\section*{Kirkwood crossover for the core-truncated Coulomb potential}

\subsection*{Model and conventions}

The electrolyte consists of cations and anions with valences $z_\pm=\pm1$ and a common hard-sphere diameter $a$, in a structureless solvent of relative permittivity $\varepsilon$ at temperature $T$. In the uniform state each species has number density $n/2$. With SI units and $\beta=1/k_{\mathrm B}T$, the Bjerrum length, the Debye wave number and the control parameter $x$ are
\begin{equation}
l_{\mathrm B}=\frac{\beta e^2}{4\pi\varepsilon_0\varepsilon},\qquad
\kappa_{\mathrm D}^2=4\pi l_{\mathrm B}n,\qquad x=\kappa_{\mathrm D}a .
\label{eq:def}
\end{equation}
Fourier transforms are defined by $\hat f(k)=\int f(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r$. The results hold under three premises.

\begin{enumerate}
\item The electrostatic energy of a pair of ions, in units of $k_{\mathrm B}T$, is $z_iz_ju(r)$, with the Coulomb potential set to zero inside the core:
\begin{equation}
u(r)=\begin{cases}0,& r<a,\\ l_{\mathrm B}/r,& r>a.\end{cases}
\label{eq:u}
\end{equation}
\item The intrinsic free energy of density profiles $n_\pm(\mathbf r)$ has the form of the random phase approximation (RPA),
\begin{equation}
\begin{split}
\beta\mathcal F={}&\sum_{i=\pm}\int n_i\,[\ln(n_iv_i)-1]\,d^3r+\beta\mathcal F_0[n_++n_-]\\
&+\frac12\iint\rho(\mathbf r)\,u(|\mathbf r-\mathbf r'|)\,\rho(\mathbf r')\,d^3r\,d^3r' .
\end{split}
\label{eq:F}
\end{equation}
Here $\rho=n_+-n_-$, the $v_i$ are constant volumes, and $\mathcal F_0$ is the excess free energy of uncharged hard spheres, taken to be a stable fluid at density $n$.
\item The total correlation functions $h_{ij}$ follow from the Ornstein--Zernike equation. Its direct correlation functions $c_{ij}$ are minus the second functional derivatives of the excess part of $\beta\mathcal F$, which is the sum of the last two terms of \eqref{eq:F}. No further condition is imposed on $h_{ij}$ inside the core.
\end{enumerate}

The quantity studied is the charge correlation function $h_Z=(h_{++}-h_{+-})/2$.

\subsection*{Statement}

The poles of $\hat h_Z(k)$ are the roots of
\begin{equation}
k^2+\kappa_{\mathrm D}^2\cos ka=0 .
\label{eq:poles}
\end{equation}
Write $ka=q=p+iy$. The leading poles are those in the upper half plane with the smallest $y$. They fix the decay length $\lambda=a/y$ and, if $p\neq0$, the oscillation period $\Lambda=2\pi a/|p|$. Define two thresholds by
\begin{equation}
y_{\mathrm K}\tanh y_{\mathrm K}=2,\qquad x_{\mathrm K}^2=\frac{y_{\mathrm K}^2}{\cosh y_{\mathrm K}},\qquad y_{\mathrm K}>0,
\label{eq:K}
\end{equation}
\begin{equation}
p_{\mathrm c}\tan p_{\mathrm c}=-2,\qquad x_{\mathrm c}^2=-\frac{p_{\mathrm c}^2}{\cos p_{\mathrm c}},\qquad \frac\pi2<p_{\mathrm c}<\pi .
\label{eq:c}
\end{equation}
Their values are $y_{\mathrm K}=2.065$, $x_{\mathrm K}=1.032$, $p_{\mathrm c}=2.459$ and $x_{\mathrm c}=2.792$. As $x$ increases at fixed $a$, the following cases occur.

\textbf{(a) Monotonic decay.} For $0<x<x_{\mathrm K}$ there are two poles $iy_1$ and $iy_2$ on the positive imaginary axis, with $y_1<y_{\mathrm K}<y_2$. The lower one leads, and at large $r$
\begin{equation}
h_Z(r)\simeq-A\,\frac{l_{\mathrm B}}{r}\,e^{-r/\lambda},\qquad A>0 .
\label{eq:mono}
\end{equation}
The length $\lambda=a/y_1$ is shorter than $1/\kappa_{\mathrm D}$ and decreases with $x$.

\textbf{(b) Kirkwood crossover.} At $x=x_{\mathrm K}$ the two poles merge into a double pole, and $\lambda$ takes its minimum value $a/y_{\mathrm K}=0.484\,a$.

\textbf{(c) Damped oscillation.} For $x_{\mathrm K}<x<x_{\mathrm c}$ the leading poles are a pair $\pm p+iy$, and at large $r$
\begin{equation}
h_Z(r)\simeq-2|A|\,\frac{l_{\mathrm B}}{r}\,e^{-r/\lambda}\cos\!\left(\frac{2\pi r}{\Lambda}+\arg A\right),
\label{eq:osc}
\end{equation}
with a complex amplitude $A$. The length $\lambda$ increases with $x$, while $\Lambda$ decreases from infinity to $2\pi a/p_{\mathrm c}=2.56\,a$.

\textbf{(d) Stability limit.} As $x$ approaches $x_{\mathrm c}$ from below, $\lambda$ diverges as $(x_{\mathrm c}-x)^{-1/2}$. For $x>x_{\mathrm c}$ the uniform state of the functional \eqref{eq:F} is unstable against a charge wave.

The plot below shows the decay length $\lambda$ of the leading poles and the Debye length $1/\kappa_{\mathrm D}$ against $x$, both in units of $a$, so that no other parameter enters. The two nearly coincide at small $x$, but $\lambda$ falls faster and reaches its minimum of 0.484$\,a$ in a cusp at $x_{\mathrm K}=1.032$, where the oscillation sets in. Beyond the cusp $\lambda$ rises, crosses the Debye length and diverges at $x_{\mathrm c}=2.792$.

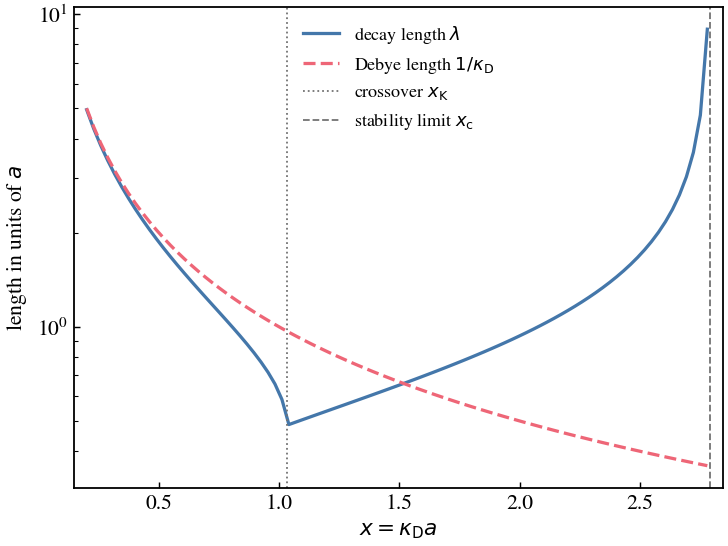

\subsection*{Proof}

\subsubsection*{1. The charge correlation function in Fourier space}

The full Coulomb potential $l_{\mathrm B}/r$ has the transform $4\pi l_{\mathrm B}/k^2$, by Poisson's equation. Subtracting the part inside the core gives
\begin{equation}
\hat u(k)=\frac{4\pi l_{\mathrm B}}{k^2}-\frac{4\pi l_{\mathrm B}}{k}\int_0^a\sin kr\,dr=\frac{4\pi l_{\mathrm B}\cos ka}{k^2}.
\label{eq:uhat}
\end{equation}
Since $\mathcal F_0$ depends on the sum of the two densities, it contributes the same function $c_0(r)$ to every $c_{ij}$. Two differentiations of \eqref{eq:F} therefore give $c_{ij}=c_0-z_iz_ju$. The Ornstein--Zernike equation reads
\begin{equation}
\hat h_{ij}=\hat c_{ij}+\frac n2\sum_{l=\pm}\hat c_{il}\,\hat h_{lj}.
\end{equation}
Insert $h_{ij}=h_N+z_iz_jh_Z$. The cross terms vanish because $\sum_lz_l=0$, and $\sum_lz_l^2=2$, so the equation separates into
\begin{equation}
\hat h_N=\hat c_0+n\hat c_0\hat h_N,\qquad \hat h_Z=-\hat u-n\hat u\,\hat h_Z .
\end{equation}
Thus $h_N$ is the correlation function of the uncharged spheres, and $h_Z$ is independent of $\mathcal F_0$. Solving the second equation with \eqref{eq:uhat} gives
\begin{equation}
\hat h_Z=-\frac{4\pi l_{\mathrm B}a^2\cos q}{G(q)},\qquad G(q)=q^2+x^2\cos q .
\label{eq:hZ}
\end{equation}
The functions $G$ and $\cos q$ have no common zero: such a zero would have $q=0$, whereas $\cos 0=1$. Every zero of $G$ is therefore a pole of $\hat h_Z$, which proves \eqref{eq:poles}.

The function $G$ is even and is real on the real axis. Its zeros are symmetric about both axes, and it suffices to search the quadrant $p\ge0$, $y\ge0$. At a zero,
\begin{equation}
x^2=-\frac{q^2}{\cos q},\qquad \frac{d\ln x^2}{dq}=D(q)\equiv\frac2q+\tan q,\qquad G'(q)=q^2D(q).
\label{eq:D}
\end{equation}
The last relation follows from $G'=2q-x^2\sin q$ on inserting the first. A zero is consequently simple wherever $D\neq0$.

\subsubsection*{2. Real zeros and stability}

A real zero $q=p>0$ requires $x^2=-p^2/\cos p$, and hence $\cos p<0$. On the interval $\pi/2<p<3\pi/2$ the function $-p^2/\cos p$ tends to infinity at both ends. Its logarithmic derivative $D(p)$ increases there, because $D'=\sec^2p-2/p^2$ and $p^2>2$. Since $D$ runs from $-\infty$ at $\pi/2$ to $2/\pi$ at $\pi$, the function has a single minimum, located between these points. The condition $D=0$ is \eqref{eq:c}, and the minimum value is $x_{\mathrm c}^2$. All further intervals with $\cos p<0$ have $p>5\pi/2$, where $-p^2/\cos p>25\pi^2/4>x_{\mathrm c}^2$. Hence $G$ has no real zero for $x<x_{\mathrm c}$, and since $G(0)=x^2$ it is then positive on the whole real axis.

Now perturb the uniform state by a charge wave, $n_\pm=(n\pm\rho)/2$ with $\rho=\rho_1\cos(\mathbf k\cdot\mathbf r)$. The term $\mathcal F_0$ is unchanged. To second order the ideal term changes by $\rho^2/2n$ per unit volume, and the spatial mean of $\rho^2$ is $\rho_1^2/2$. Adding the interaction term gives, for a volume $V$,
\begin{equation}
\frac{\beta\,\Delta\mathcal F}{V}=\frac{\rho_1^2}{4n}\,[1+n\hat u(k)]=\frac{\rho_1^2}{4n}\,\frac{G(q)}{q^2}.
\label{eq:stab}
\end{equation}
This is positive for every wave number when $x<x_{\mathrm c}$. For $x>x_{\mathrm c}$ one has $G(p_{\mathrm c})=(x^2-x_{\mathrm c}^2)\cos p_{\mathrm c}<0$, so a wave with $k=p_{\mathrm c}/a$ lowers the free energy. This is the instability in (d).

\subsubsection*{3. Imaginary zeros}

For $q=iy$ the condition $G=0$ becomes
\begin{equation}
x^2=\frac{y^2}{\cosh y}.
\label{eq:imag}
\end{equation}
The right side vanishes at $y=0$ and as $y\to\infty$. Its logarithmic derivative is $(2-y\tanh y)/y$, and $y\tanh y$ increases from zero to infinity. There is thus a single maximum, at the point $y_{\mathrm K}$ of \eqref{eq:K}, with height $x_{\mathrm K}^2$.

For $x<x_{\mathrm K}$, equation \eqref{eq:imag} has two roots $y_1<y_{\mathrm K}<y_2$. As $x$ grows, $y_1$ rises and $y_2$ falls, until they meet at $x=x_{\mathrm K}$. For $x>x_{\mathrm K}$ there is no imaginary zero. Finally, $y_1=x\sqrt{\cosh y_1}>x$, so that $a/y_1<1/\kappa_{\mathrm D}$.

\subsubsection*{4. The complex branch}

For $p>0$ and $y>0$ the real and imaginary parts of $G=0$ are
\begin{equation}
x^2\cos p\,\cosh y=y^2-p^2,\qquad x^2\sin p\,\sinh y=2py .
\label{eq:reim}
\end{equation}
The second equation requires $\sin p>0$, so either $0<p<\pi$ or $p>2\pi$. Consider the first range. Eliminating $x^2$ gives
\begin{equation}
y^2=p^2+2\,(p\cot p)(y\coth y),
\label{eq:curve}
\end{equation}
which after division by $y\coth y$ becomes
\begin{equation}
H(p,y)\equiv2p\cot p+p^2\,\frac{\tanh y}{y}-y\tanh y=0 .
\end{equation}
For $y>0$ the ratio $(\tanh y)/y$ decreases and $y\tanh y$ increases, so $\partial H/\partial y<0$. At fixed $p$, $H$ falls from $p^2+2p\cot p$ at $y=0$ to $-\infty$. There is one root $y(p)>0$ if the starting value is positive, and none otherwise.

The starting value is positive for $p\le\pi/2$. For $\pi/2<p<\pi$ it equals $p^2D(p)\cot p$ with $\cot p<0$, so by step 2 it is positive below $p_{\mathrm c}$ and negative above. The complex zeros with $0<p<\pi$ therefore lie on a single curve $y(p)$, $0<p<p_{\mathrm c}$, which is smooth by the implicit function theorem. Each point of the curve belongs to one value of $x$, given by $x^2=2py/(\sin p\sinh y)$.

As $p\to0$, the equation $H=0$ reduces to $y\tanh y=2$, so $y\to y_{\mathrm K}$ and $x^2\to2y_{\mathrm K}/\sinh y_{\mathrm K}=x_{\mathrm K}^2$. As $p\to p_{\mathrm c}$, one has $y\to0$ and $x^2\to2p_{\mathrm c}/\sin p_{\mathrm c}=x_{\mathrm c}^2$. The curve thus joins the merging point on the imaginary axis to the first zero on the real axis.

\subsubsection*{5. Direction of motion along the branch}

By \eqref{eq:D}, a simple zero moves according to
\begin{equation}
\frac{dq}{d\ln x^2}=\frac1D,\qquad \frac{dy}{d\ln x^2}=-\frac{\operatorname{Im}D}{|D|^2}.
\label{eq:motion}
\end{equation}
We show that $\operatorname{Im}D>0$ on the curve. From the definition of $D$,
\begin{equation}
\operatorname{Im}D=-\frac{2y}{|q|^2}+\frac{\sinh y\cosh y}{|\cos q|^2}.
\end{equation}
Insert $|\cos q|=|q|^2/x^2$, take $x^2$ from the second of equations \eqref{eq:reim}, and then replace $y^2$ by \eqref{eq:curve}:
\begin{equation}
\begin{split}
\operatorname{Im}D&=\frac{2y}{|q|^4}\left[\frac{2p^2\,y\coth y}{\sin^2p}-p^2-y^2\right]\\
&=\frac{4y}{|q|^4}\left[B(p)\,y\coth y-p^2\right],
\end{split}
\label{eq:ImD}
\end{equation}
where
\begin{equation}
B(p)=\frac{p^2}{\sin^2p}-p\cot p=-p\,\frac{d}{dp}(p\cot p).
\end{equation}
For $\pi/2\le p<\pi$ we have $\cot p\le0$, hence $B\ge p^2$. Since $y\coth y>1$, the last bracket in \eqref{eq:ImD} is positive.

For $0<p<\pi/2$ use the series, with $\zeta$ the Riemann zeta function,
\begin{equation}
p\cot p=1-2\sum_{m=1}^\infty\zeta(2m)\left(\frac p\pi\right)^{2m}=1-\frac{p^2}{3}-\cdots,\qquad |p|<\pi .
\end{equation}
Every term after the first is negative, which has two consequences. First, $B>2p^2/3$. Second, $(1-p\cot p)/p^2$ increases with $p$ and so stays below its value $4/\pi^2<1/2$ at $p=\pi/2$; this means $p^2+2p\cot p>2$. Because $\cot p>0$ and $y\coth y>1$, equation \eqref{eq:curve} then gives $y^2>2$. The function $y\coth y$ is increasing, so
\begin{equation}
y\coth y>\sqrt2\coth\sqrt2=1.59>\frac32 .
\end{equation}
Together with $B>2p^2/3$, this makes the bracket positive in this range as well.

Thus $D\neq0$ on the curve, and the zeros on it are simple. The real derivative $d\ln x^2/dp=D\,(1+i\,dy/dp)$ cannot vanish, so $x$ is strictly monotonic in $p$, rising from $x_{\mathrm K}$ to $x_{\mathrm c}$. The curve therefore carries one zero for each $x$ between these thresholds and none for any other $x$. With increasing $x$ its real part grows from $0$ to $p_{\mathrm c}$, and by \eqref{eq:motion} its imaginary part falls from $y_{\mathrm K}$ to $0$.

\subsubsection*{6. The remaining zeros}

It remains to consider zeros with $p>2\pi$. Since $|\cos q|^2=\cosh^2y-\sin^2p$, any zero satisfies $|q|^2=x^2|\cos q|\le x^2\cosh y$. For $p>2\pi$ and $x\le x_{\mathrm c}$ this gives
\begin{equation}
\cosh y>\frac{4\pi^2}{x_{\mathrm c}^2}=5.07>\cosh y_{\mathrm K}=4.01 .
\end{equation}
All these zeros lie above $y_{\mathrm K}$. The leading poles are therefore $iy_1$ for $x<x_{\mathrm K}$, the merged pole $iy_{\mathrm K}$ at $x=x_{\mathrm K}$, and the pair $\pm p+iy$ of step 4 for $x_{\mathrm K}<x<x_{\mathrm c}$. Steps 3 and 5 now give the stated variation of $\lambda$ and $\Lambda$, including the minimum of $\lambda$ at $x_{\mathrm K}$.

\subsubsection*{7. Return to real space}

Let $x<x_{\mathrm c}$ and $s=r/a>1$. Since $\hat h_Z$ is even and has no real pole, the inverse transform is
\begin{equation}
h_Z(r)=\frac{1}{2\pi^2r}\int_0^\infty k\,\hat h_Z(k)\sin kr\,dk
=-\frac{l_{\mathrm B}}{i\pi r}\int_{-\infty}^{\infty}\frac{q\cos q}{G(q)}\,e^{iqs}\,dq .
\label{eq:inv}
\end{equation}
Shift the path to a line $\operatorname{Im}q=Y>0$ that contains no zero. In the strip between the two paths $|\cos q|\le\cosh Y$. The strip therefore holds finitely many zeros, and the integrand is $O(1/|q|)$, so the vertical sides at infinity contribute nothing.

On the new path write
\begin{equation}
\frac{q\cos q}{G}=\frac{\cos q}{q}-\frac{x^2\cos^2q}{q\,G}.
\end{equation}
The first term integrates to zero for $s>1$ by Jordan's lemma, because it has no pole above the line. The second is absolutely integrable and contributes $O(e^{-Ys})$. For simple zeros $q_j$ in the strip, the residue theorem and $G'=q^2D$ give
\begin{equation}
h_Z(r)=-\frac{l_{\mathrm B}}{r}\Big[\sum_jA(q_j)\,e^{iq_jr/a}+O(e^{-Yr/a})\Big],\qquad
A(q)=\frac{2\cos q}{2+q\tan q}.
\label{eq:sum}
\end{equation}

Choose $Y$ above the leading poles and below all others. For $x<x_{\mathrm K}$ a single term remains, which is \eqref{eq:mono} with
\begin{equation}
A=\frac{2\cosh y_1}{2-y_1\tanh y_1}>0 .
\end{equation}
As $x\to0$, $y_1/x\to1$ and $A\to1$, so that \eqref{eq:mono} takes the Debye--H\"uckel form $-l_{\mathrm B}e^{-\kappa_{\mathrm D}r}/r$. For $x_{\mathrm K}<x<x_{\mathrm c}$ the terms of the poles $\pm p+iy$ are complex conjugates, and their sum is \eqref{eq:osc} with $A=A(p+iy)$. This completes (a) and (c).

\subsubsection*{8. Behaviour at the two thresholds}

Both points $q_*=iy_{\mathrm K}$ and $q_*=p_{\mathrm c}$ satisfy $D(q_*)=0$, that is, $\tan q_*=-2/q_*$. Hence
\begin{equation}
D'(q_*)=1+\tan^2q_*-\frac{2}{q_*^2}=1+\frac{2}{q_*^2},
\end{equation}
which is positive at both points because $y_{\mathrm K}^2>2$. Each is therefore a double zero of $G$ at its threshold $x_*$. At $x_{\mathrm K}$ the residue of the double pole makes the leading term of $r\,h_Z$ a linear function of $r$ times $e^{-y_{\mathrm K}r/a}$, which completes (b).

Expanding $\ln x^2$ to second order about $q_*$ gives $2\ln(x/x_*)\simeq\frac12D'(q_*)(q-q_*)^2$, or
\begin{equation}
(q-q_*)^2\simeq\frac{4q_*^2}{q_*^2+2}\,\ln\frac{x}{x_*}.
\end{equation}
Just above $x_{\mathrm K}$ the leading displacement is real and equals $\pm p$. Just below $x_{\mathrm c}$ it is imaginary and equals $\pm iy$. It follows that
\begin{equation}
\Lambda\simeq\frac{\pi a}{y_{\mathrm K}}\sqrt{\frac{y_{\mathrm K}^2-2}{\ln(x/x_{\mathrm K})}}\quad(x\downarrow x_{\mathrm K}),\qquad
\lambda\simeq\frac{a}{2p_{\mathrm c}}\sqrt{\frac{p_{\mathrm c}^2+2}{\ln(x_{\mathrm c}/x)}}\quad(x\uparrow x_{\mathrm c}).
\end{equation}
Since $\ln(x_{\mathrm c}/x)\simeq(x_{\mathrm c}-x)/x_{\mathrm c}$, the second formula is the divergence in (d), and the proof is complete.

\subsection*{Illustration: NaI in propylene carbonate}

Take a solvent permittivity $\varepsilon=65$ and $T=300$ K, so that $l_{\mathrm B}=0.857$ nm. The model assumes full dissociation and a permittivity independent of concentration. It also assumes that $a$ equals the cation--anion distance in crystalline NaI, which in the halite structure is half the lattice constant. The compiled lattice constant of 6.47 \AA\ (listed by Wikipedia) gives $a=0.3235$ nm. The numbers below belong to the model with these assumptions.

At molar salt concentration $C$ the total ion density is $n=2N_{\mathrm A}C$. By \eqref{eq:def}, the concentration belonging to a given $x$ is
\begin{equation}
C=\frac{x^2}{8\pi N_{\mathrm A}l_{\mathrm B}a^2}.
\end{equation}
The Kirkwood crossover lies at $C_{\mathrm K}=0.784$ mol/L and the stability limit at $C_{\mathrm c}=5.74$ mol/L. Their ratio, $x_{\mathrm c}^2/x_{\mathrm K}^2=7.32$, is independent of $a$, $\varepsilon$ and $T$.

Below $C_{\mathrm K}$ the leading pole is the lower root of \eqref{eq:imag}. Above it, combining equations \eqref{eq:reim} through $\cosh^2y-\sinh^2y=1$ gives a quadratic equation for $y^2$. The first of those equations selects the root for which $y^2-p^2$ has the sign of $\cos p$:
\begin{equation}
y^2=p^2+2p^2\cot^2p+\cos p\,\sqrt{x^4+\frac{4p^4}{\sin^4p}} .
\end{equation}
Inserting this in the second of equations \eqref{eq:reim} leaves one equation for $p$ on $0<p<p_{\mathrm c}$, which is solved numerically.

\begin{center}
\begin{tabular}{cccccl}
\hline
$C$ (mol/L) & $x$ & $1/\kappa_{\mathrm D}$ (nm) & $\lambda$ (nm) & $\Lambda$ (nm) & Decay\\
\hline
0.1 & 0.368 & 0.878 & 0.847 & -- & monotonic\\
0.5 & 0.824 & 0.393 & 0.311 & -- & monotonic\\
0.784 & 1.03 & 0.314 & 0.157 & $\infty$ & crossover\\
1 & 1.17 & 0.278 & 0.170 & 2.15 & oscillatory\\
2 & 1.65 & 0.196 & 0.233 & 1.13 & oscillatory\\
5 & 2.61 & 0.124 & 0.700 & 0.849 & oscillatory\\
5.74 & 2.79 & 0.116 & $\infty$ & 0.827 & stability limit\\
\hline
\end{tabular}
\end{center}

The Debye length falls throughout as $C^{-1/2}$. The decay length of the model falls to 0.157 nm at the crossover and then rises. At 5 mol/L it is 5.64 times the Debye length, and the charge correlation oscillates with a period of 0.849 nm.